\section{Finite-time relation between the Einstein and Green--Kubo estimators}

The self-diffusion coefficient is the long-time limit of two functions of time: the mean squared displacement divided by $6t$, and one third of the running integral of the velocity autocorrelation function. We derive the relation between these functions at finite time, find the rate at which each reaches the limit, extend the result to a general flux, and evaluate it for a model of liquid sodium.

\subsection{Premises and definitions}

Consider a tagged particle of a classical fluid in three dimensions, with position $\mathbf r(t)$ and velocity $\mathbf v(t)$, in the frame in which the mean velocity vanishes. Angular brackets denote an average over an equilibrium ensemble. The estimators below are thus expectation values, and their \emph{error} means the difference between the value at finite time and the long-time limit. We use four premises.

\begin{itemize}
\item[(P1)] The displacement is the time integral of the velocity,
\begin{equation}
\Delta\mathbf r(t)=\mathbf r(t)-\mathbf r(0)=\int_0^t\mathbf v(t')\,dt' .
\label{eq:disp}
\end{equation}
Under periodic boundary conditions $\mathbf r$ is therefore the unwrapped position, which crosses the cell boundary without a jump.
\item[(P2)] The velocity is a stationary process with a finite mean square, so that $\langle\mathbf v(t_1)\cdot\mathbf v(t_2)\rangle=Z(t_2-t_1)$, and its autocorrelation function
\begin{equation}
Z(s)=\langle\mathbf v(0)\cdot\mathbf v(s)\rangle
\end{equation}
is continuous. It is not normalised, and it includes the sum over the three Cartesian components.
\item[(P3)] The integral $\int_0^\infty|Z(s)|\,ds$ is finite.
\item[(P4)] The integral $\int_0^\infty s\,|Z(s)|\,ds$ is finite.
\end{itemize}

The finite-time identities rest on (P1) and (P2). Premise (P3) is added for the existence of the limit, and (P4) for the rate of approach to it.

With the mean squared displacement $M(t)=\langle|\Delta\mathbf r(t)|^2\rangle$, the Einstein and Green--Kubo estimators are defined for $t>0$ by
\begin{equation}
D_{\rm E}(t)=\frac{M(t)}{6t},\qquad
D_{\rm GK}(t)=\frac13\int_0^t Z(s)\,ds .
\label{eq:defs}
\end{equation}

\subsection{Identities at finite time}

Two properties of $Z$ follow from (P2). The scalar product is symmetric in its factors, so exchanging $t_1$ and $t_2$ gives $Z(-s)=Z(s)$. The Cauchy--Schwarz inequality gives $\langle|\mathbf v(t_1)\cdot\mathbf v(t_2)|\rangle\le Z(0)$. By this bound, Fubini's theorem allows the ensemble average to be exchanged with integrals over a finite range of time. Squaring Eq.~\eqref{eq:disp} and averaging then yields
\begin{equation}
M(t)=\int_0^t dt_1\int_0^t dt_2\,Z(t_2-t_1).
\label{eq:square}
\end{equation}

The diagonal $t_1=t_2$ divides the square of integration into two triangles, which contribute equally because $Z$ is even. In the triangle $t_2\ge t_1$ we replace $t_2$ by the lag $s=t_2-t_1$, a change of variables with unit Jacobian. At fixed $s$ between $0$ and $t$, the earlier time $t_1$ runs from $0$ to $t-s$. The integrand does not depend on $t_1$, and hence
\begin{equation}
M(t)=2\int_0^t ds\int_0^{t-s}dt_1\,Z(s)
=2\int_0^t(t-s)\,Z(s)\,ds .
\label{eq:msd}
\end{equation}
The factor $t-s$ is the length of the range of starting times for which a pair of instants separated by $s$ fits into the interval $[0,t]$.

To differentiate Eq.~\eqref{eq:msd}, we write it as $M=2t\int_0^tZ\,ds-2\int_0^tsZ\,ds$. Since $Z$ is continuous, the fundamental theorem of calculus applies to both integrals:
\begin{equation}
\frac{dM}{dt}=2\int_0^tZ(s)\,ds+2tZ(t)-2tZ(t).
\end{equation}
The last two terms cancel, and division by $6$ gives the first identity,
\begin{equation}
\frac16\frac{dM}{dt}=\frac13\int_0^tZ(s)\,ds=D_{\rm GK}(t).
\label{eq:slope}
\end{equation}
One sixth of the slope of the mean squared displacement equals the Green--Kubo estimator at every $t>0$, with no assumption on the decay of $Z$. Dividing Eq.~\eqref{eq:msd} by $6t$ instead gives the second identity,
\begin{equation}
D_{\rm E}(t)=\frac13\int_0^t\Bigl(1-\frac st\Bigr)Z(s)\,ds .
\label{eq:ratio}
\end{equation}
The two estimators integrate the same function over the same range, with unit weight in Eq.~\eqref{eq:slope} and with a weight that falls linearly from one to zero in Eq.~\eqref{eq:ratio}.

Each estimator determines the other. Integrating Eq.~\eqref{eq:slope} with $M(0)=0$ and dividing by $t$ shows that the Einstein estimator is the running mean of the Green--Kubo estimator:
\begin{equation}
D_{\rm E}(t)=\frac1t\int_0^tD_{\rm GK}(t')\,dt' .
\label{eq:mean}
\end{equation}
Conversely, $D_{\rm GK}=d(tD_{\rm E})/dt$. Expanding this derivative, and separately subtracting Eq.~\eqref{eq:ratio} from Eq.~\eqref{eq:slope}, we obtain two forms of the difference,
\begin{equation}
D_{\rm GK}(t)-D_{\rm E}(t)=t\,\frac{dD_{\rm E}}{dt}
=\frac1{3t}\int_0^ts\,Z(s)\,ds .
\label{eq:diff}
\end{equation}
The slope of $D_{\rm E}$ therefore vanishes at the times at which the two estimators coincide. At short times, continuity of $Z$ at the origin gives $D_{\rm GK}=Z(0)t/3+o(t)$ and $D_{\rm E}=Z(0)t/6+o(t)$. Both start from zero, with initial slopes in the ratio two to one.

\subsection{Approach to the long-time limit}

Under (P3) the Green--Kubo estimator converges. Its limit defines the self-diffusion coefficient $D$, and its error is the omitted tail of the integral:
\begin{equation}
D=\frac13\int_0^\infty Z(s)\,ds,\qquad
D_{\rm GK}(t)-D=-\frac13\int_t^\infty Z(s)\,ds .
\label{eq:gkerr}
\end{equation}
The integrand of Eq.~\eqref{eq:ratio}, continued by zero for $s>t$, is bounded in magnitude by the integrable function $|Z(s)|$ and tends to $Z(s)$ at each fixed $s$ as $t\to\infty$. By the dominated convergence theorem, $D_{\rm E}$ tends to the same limit $D$. Since $M\ge0$, it also follows that $D\ge0$.

Now add (P4), which makes the following two integrals finite:
\begin{equation}
B=\frac13\int_0^\infty s\,Z(s)\,ds,\qquad
R(t)=\frac13\int_t^\infty(s-t)\,Z(s)\,ds .
\label{eq:BR}
\end{equation}
Both have the dimension of a squared length, and $R(0)=B$. We write the integral in Eq.~\eqref{eq:ratio} as one over $[0,\infty)$ minus one over $[t,\infty)$. The first gives $D-B/t$. In the second, $1-s/t=-(s-t)/t$, so that subtracting it adds $R(t)/t$. The result is
\begin{equation}
D_{\rm E}(t)=D-\frac Bt+\frac{R(t)}t,
\label{eq:eerr}
\end{equation}
or equivalently $M(t)=6Dt-6B+6R(t)$.

For $s\ge t$ we have both $0\le s-t\le s$ and $t\le s$. Applied to Eqs.~\eqref{eq:BR} and \eqref{eq:gkerr}, these inequalities show that $|R(t)|$ and $t\,|D_{\rm GK}(t)-D|$ are each at most $\frac13\int_t^\infty s|Z|\,ds$. This is the tail of a convergent integral and tends to zero. Hence
\begin{equation}
\lim_{t\to\infty}t\,[D_{\rm E}(t)-D]=-B,\qquad
\lim_{t\to\infty}t\,[D_{\rm GK}(t)-D]=0 .
\label{eq:rates}
\end{equation}
If $B\neq0$, the Einstein estimator approaches $D$ as $1/t$, while the Green--Kubo estimator approaches it faster than $1/t$. The mean squared displacement has the straight asymptote $6Dt-6B$. Differentiation removes the intercept $-6B$, whereas division by $6t$ turns it into the error $-B/t$. If $B=0$, this term is absent and both errors vanish faster than $1/t$.

The contrast is sharper when $|Z(s)|\le Ke^{-\lambda s}$ with positive constants $K$ and $\lambda$. Inserting this bound into Eqs.~\eqref{eq:gkerr} and \eqref{eq:BR} and integrating gives
\begin{equation}
|D_{\rm GK}(t)-D|\le\frac{K}{3\lambda}\,e^{-\lambda t},\qquad
|R(t)|\le\frac{K}{3\lambda^2}\,e^{-\lambda t}.
\label{eq:bounds}
\end{equation}
The Green--Kubo error then decays at least exponentially, but the term $-B/t$ in Eq.~\eqref{eq:eerr} remains. Its origin follows from differentiating $R$, which gives $dR/dt=D_{\rm GK}-D$. Since $R$ vanishes at infinity,
\begin{equation}
R(t)=\int_t^\infty[D-D_{\rm GK}(t')]\,dt' .
\label{eq:area}
\end{equation}
At $t=0$ this identifies $B$ as the signed area between the constant $D$ and the curve $D_{\rm GK}$. The running mean in Eq.~\eqref{eq:mean} retains this area after $D_{\rm GK}$ has converged, and divides it by $t$.

The sign of $B$ fixes the side from which $D_{\rm E}$ approaches its limit. If $Z$ is nowhere negative, comparison of the weights gives $D_{\rm E}\le D_{\rm GK}\le D$ at all times. A negative $B$ requires $Z$ to be negative on some interval, and Eq.~\eqref{eq:rates} then gives $D_{\rm E}>D$ at sufficiently long times. In that case $D_{\rm E}$ starts from zero, exceeds $D$ and returns to it, so it has a maximum above $D$ at a finite time. A vanishing slope of $D_{\rm E}$ thus does not establish convergence.

\subsection{Slope fitted over a window}

The intercept also drops out of a straight-line fit in which it is a free parameter. Choose a window $[t_a,t_b]$ of width $\Delta=t_b-t_a$ and midpoint $\bar t$, and minimise the integral of $[M(t)-a-6D_{\rm fit}(t-\bar t)]^2$ over the window with respect to $a$ and $D_{\rm fit}$. The functions $1$ and $t-\bar t$ are orthogonal on the window, and the integral of $(t-\bar t)^2$ is $\Delta^3/12$. The condition for a minimum is therefore
\begin{equation}
D_{\rm fit}=\frac{2}{\Delta^3}\int_{t_a}^{t_b}(t-\bar t)\,M(t)\,dt .
\end{equation}
The function $q(t)=(t-t_a)(t_b-t)$ vanishes at both ends of the window and has the derivative $-2(t-\bar t)$. Integration by parts thus produces no boundary term, and Eq.~\eqref{eq:slope} gives
\begin{equation}
D_{\rm fit}=\frac{6}{\Delta^3}\int_{t_a}^{t_b}(t-t_a)(t_b-t)\,D_{\rm GK}(t)\,dt .
\label{eq:fit}
\end{equation}
The weight $6q/\Delta^3$ is non-negative and integrates to one. The fitted slope is consequently a weighted mean of the Green--Kubo estimator, and the magnitude of its error cannot exceed the largest value of $|D_{\rm GK}-D|$ within the window.

\subsection{Algebraic decay}

Premise (P4) cannot be dropped from the $1/t$ law. Suppose that $Z(s)\sim As^{-p}$ as $s\to\infty$, with $A\ne0$ and $1<p<2$, where $\sim$ means that the ratio of the two sides tends to one. Then (P3) holds and (P4) fails. Integrating the tail in Eq.~\eqref{eq:gkerr} gives
\begin{equation}
D_{\rm GK}(t)-D\sim-\frac{A\,t^{1-p}}{3(p-1)} .
\end{equation}
By Eq.~\eqref{eq:mean}, $t(D_{\rm E}-D)$ is the integral of this error from $0$ to $t$. That integral diverges as $t\to\infty$ because $p<2$, and l'H\^opital's rule yields
\begin{equation}
D_{\rm E}(t)-D\sim-\frac{A\,t^{1-p}}{3(p-1)(2-p)} .
\end{equation}
Both errors now decay with the same power of $t$, more slowly than $1/t$, and the ratio of the Einstein error to the Green--Kubo error tends to $1/(2-p)$. For $p=3/2$ both decay as $t^{-1/2}$ and the ratio tends to $2$.

\subsection{General fluxes and Helfand moments}

The derivation used the velocity through (P1)--(P4) and in no other way. Let $J(t)$ be a real, stationary flux with zero mean, finite mean square and continuous autocorrelation function $C(s)=\langle J(0)J(s)\rangle$. Its Helfand moment $G$ is defined, up to a constant, by
\begin{equation}
\Delta G(t)=G(t)-G(0)=\int_0^tJ(t')\,dt' .
\label{eq:helfand}
\end{equation}
This definition takes the place of (P1). An expression for $G$ in terms of particle coordinates must satisfy it at all times, including those at which a particle crosses a periodic boundary.

Let the transport coefficient have the Green--Kubo form $L=\kappa\int_0^\infty C(s)\,ds$ with a constant prefactor $\kappa$. For self-diffusion in an isotropic fluid, $J=v_x$ and $\kappa=1$. For the linear shear viscosity of an isotropic fluid in equilibrium at temperature $T$ in a volume $V$, the Green--Kubo formula has $J=VP_{xy}$ and $\kappa=1/(Vk_{\rm B}T)$, where $P_{xy}$ is an off-diagonal element of the pressure tensor and $k_{\rm B}$ is Boltzmann's constant.

Stationarity makes $C$ even, so the steps from Eq.~\eqref{eq:square} to Eq.~\eqref{eq:msd} give $\langle\Delta G^2\rangle=2\int_0^t(t-s)C(s)\,ds$. Differentiation and division by $t$ give, respectively,
\begin{align}
L_{\rm GK}(t)&=\frac\kappa2\frac{d}{dt}\langle\Delta G^2\rangle=\kappa\int_0^tC(s)\,ds,\\
L_{\rm E}(t)&=\frac{\kappa}{2t}\langle\Delta G^2\rangle=\kappa\int_0^t\Bigl(1-\frac st\Bigr)C(s)\,ds .
\end{align}
These are Eqs.~\eqref{eq:slope} and \eqref{eq:ratio} with $Z/3$ replaced by $\kappa C$, and their consequences carry over under the same replacement. In particular, if $C$ satisfies (P3) and (P4),
\begin{equation}
L_{\rm E}(t)=L-\frac\kappa t\int_0^\infty s\,C(s)\,ds+o(1/t).
\end{equation}

For two jointly stationary fluxes of this kind, define $C_{12}(s)=\langle J_1(0)J_2(s)\rangle$ and likewise $C_{21}$. Stationarity gives $C_{12}(-s)=C_{21}(s)$. The two triangles of the square of integration now contribute one function each:
\begin{equation}
\langle\Delta G_1\,\Delta G_2\rangle=\int_0^t(t-s)\,[C_{12}(s)+C_{21}(s)]\,ds .
\end{equation}
The same relations therefore hold for the product of two Helfand moments, with the symmetrised correlation function $(C_{12}+C_{21})/2$ in place of $C$.

\subsection{Illustration: a model of liquid sodium}

We model a tagged atom of mass $m$ in a liquid at temperature $T$ by coupling each Cartesian component $v$ of its velocity to a damped auxiliary variable $y$. The three components are independent and obey the Langevin equations
\begin{equation}
dv=\Omega y\,dt,\qquad
dy=-\Bigl(\Omega v+\frac y\tau\Bigr)dt+\sqrt{\frac{2\theta}{\tau}}\;dW .
\end{equation}
Here $\theta=k_{\rm B}T/m$, and $W$ is a standard Wiener process. The frequency $\Omega$ and the relaxation time $\tau$ are assumed parameters of the model, with $\Omega\tau>1/2$. The drift matrix $\mathsf F$ of the pair $(v,y)$ has the rows $(0,\Omega)$ and $(-\Omega,-1/\tau)$. Its eigenvalues are $-\gamma\pm i\omega$, where
\begin{equation}
\gamma=\frac1{2\tau},\qquad\omega=\sqrt{\Omega^2-\gamma^2}.
\end{equation}
Their real parts are negative, so the process has a stationary Gaussian state. Its covariance matrix $\Sigma$ solves the Lyapunov equation $\mathsf F\Sigma+\Sigma\mathsf F^{\rm T}=-\mathrm{diag}(0,2\theta/\tau)$. Substitution shows that $\Sigma$ is $\theta$ times the unit matrix, that is, $\langle v^2\rangle=\langle y^2\rangle=\theta$ and $\langle vy\rangle=0$.

The noise after time zero is independent of $v(0)$. Multiplying the Langevin equations by $v(0)$ and averaging therefore gives $\dot c_v=\Omega c_y$ and $\dot c_y=-\Omega c_v-c_y/\tau$ for $c_v(s)=\langle v(0)v(s)\rangle$ and $c_y(s)=\langle v(0)y(s)\rangle$. Eliminating $c_y$ and using $Z=3c_v$, we find
\begin{equation}
\ddot Z+\frac{\dot Z}{\tau}+\Omega^2Z=0,\qquad Z(0)=3\theta,\qquad\dot Z(0)=0 .
\end{equation}
With the angle $\varphi$ defined by $\cos\varphi=\gamma/\Omega$ and $\sin\varphi=\omega/\Omega$, the solution is
\begin{equation}
Z(s)=3\theta\,\frac\Omega\omega\,e^{-\gamma s}\sin(\omega s+\varphi).
\end{equation}
It is continuous and exponentially bounded, so (P2)--(P4) hold; the position is defined by (P1).

Since $\gamma-i\omega=\Omega e^{-i\varphi}$, integrating the complex exponential and taking the imaginary part gives, for any phase $\psi$,
\begin{equation}
\int_t^\infty e^{-\gamma s}\sin(\omega s+\psi)\,ds
=\frac{e^{-\gamma t}}{\Omega}\sin(\omega t+\psi+\varphi).
\end{equation}
We apply this formula first in Eq.~\eqref{eq:gkerr} and then in Eq.~\eqref{eq:area}:
\begin{align}
D-D_{\rm GK}(t)&=\frac\theta\omega\,e^{-\gamma t}\sin(\omega t+2\varphi),\label{eq:mgk}\\
R(t)&=\frac{\theta}{\omega\Omega}\,e^{-\gamma t}\sin(\omega t+3\varphi).\label{eq:mR}
\end{align}
At $t=0$ the left-hand sides are $D$ and $B$. With $\sin2\varphi=2\sin\varphi\cos\varphi$ and $\sin3\varphi=(4\cos^2\varphi-1)\sin\varphi$, this gives
\begin{equation}
D=\frac{\theta}{\Omega^2\tau},\qquad
B=\frac{\theta}{\Omega^2}\Bigl(\frac1{\Omega^2\tau^2}-1\Bigr).
\label{eq:mDB}
\end{equation}
The moment $B$ is negative for $\Omega\tau>1$.

Take the mass of a sodium atom, $m=22.99$~amu, the temperature $T=400$~K, and the assumed values $\Omega=20$~ps$^{-1}$ and $\tau=0.1$~ps. The numbers that follow are properties of this model. They are $\theta=14.5$~\AA$^2$/ps$^2$, $\gamma=5$~ps$^{-1}$, $\omega=19.4$~ps$^{-1}$, $D=0.362$~\AA$^2$/ps and $B=-0.0271$~\AA$^2$. The asymptote of the mean squared displacement has the positive intercept $-6B=0.163$~\AA$^2$. Table~\ref{tab:egk} lists the two estimators and the asymptotic form of $D_{\rm E}$.

\begin{table}[ht]
\centering
\caption{Estimators for the model of liquid sodium, relative to $D$, from Eqs.~\eqref{eq:eerr} and \eqref{eq:mgk}--\eqref{eq:mDB}. The last column is $D_{\rm E}/D$ without the remainder $R$.}
\label{tab:egk}
\begin{tabular}{cccc}
\hline
$t$ (ps) & $D_{\rm GK}/D$ & $D_{\rm E}/D$ & $1-B/(Dt)$\\
\hline
0.1 & 2.2406 & 1.5105 & 1.7500\\
0.5 & 1.0416 & 1.1649 & 1.1500\\
1.0 & 1.0001 & 1.0743 & 1.0750\\
2.0 & 1.0000 & 1.0375 & 1.0375\\
10.0 & 1.0000 & 1.0075 & 1.0075\\
\hline
\end{tabular}
\end{table}

Because $B<0$, the Einstein estimator overshoots. It crosses the Green--Kubo estimator at $t=0.149$~ps, where, in accord with Eq.~\eqref{eq:diff}, it has a maximum, of height $1.68\,D$. At long times it approaches $D$ from above. A fit over the window from 1 to 2~ps gives $D_{\rm fit}/D=1.0001$ by Eq.~\eqref{eq:fit}, closer to one than the value $D_{\rm E}/D=1.0375$ at the end of the same window.

How long does each estimator remember the initial overshoot? The figure shows $D_{\rm GK}/D$ and $D_{\rm E}/D$ against $t$ for $\Omega=20$~ps$^{-1}$ and $\tau=0.1$~ps. The Green--Kubo estimator rises higher but settles on $D$ through an exponentially damped oscillation, whereas its running mean $D_{\rm E}$ keeps the slowly decaying excess $-B/t$ and still lies 3.75\% above $D$ at $t=2$~ps.

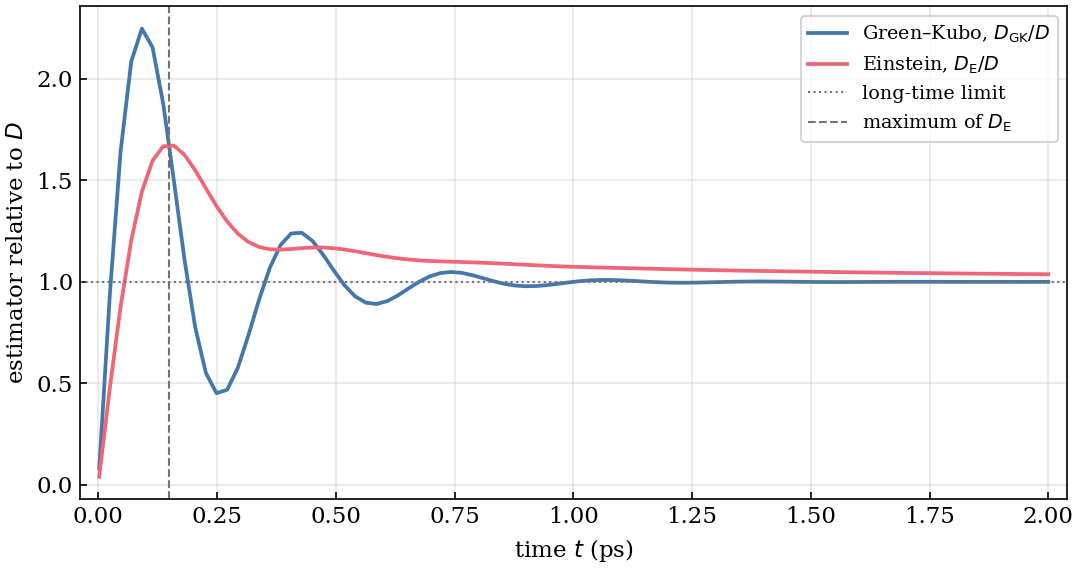

Finally, prescribe a relative tolerance $\varepsilon$. By Eq.~\eqref{eq:mgk} the Green--Kubo error stays within $\varepsilon D$ for $t\ge t_{\rm GK}$, and the term $-B/t$ of the Einstein error does so for $t\ge t_{\rm E}$, where
\begin{equation}
t_{\rm GK}=\frac1\gamma\ln\frac{\theta}{\varepsilon\omega D},\qquad
t_{\rm E}=\frac{|B|}{\varepsilon D}.
\end{equation}
For $\varepsilon=0.01$ these times are $t_{\rm GK}=1.07$~ps and $t_{\rm E}=7.50$~ps. At $t_{\rm E}$ the envelope of Eq.~\eqref{eq:mR} is $|B|\exp(-37.2)$, so including $R$ leaves the quoted digits of $t_{\rm E}$ unchanged. Dividing the tolerance by ten adds $(\ln10)/\gamma=0.461$~ps to $t_{\rm GK}$, whereas it multiplies $t_{\rm E}$ by ten, to 75~ps.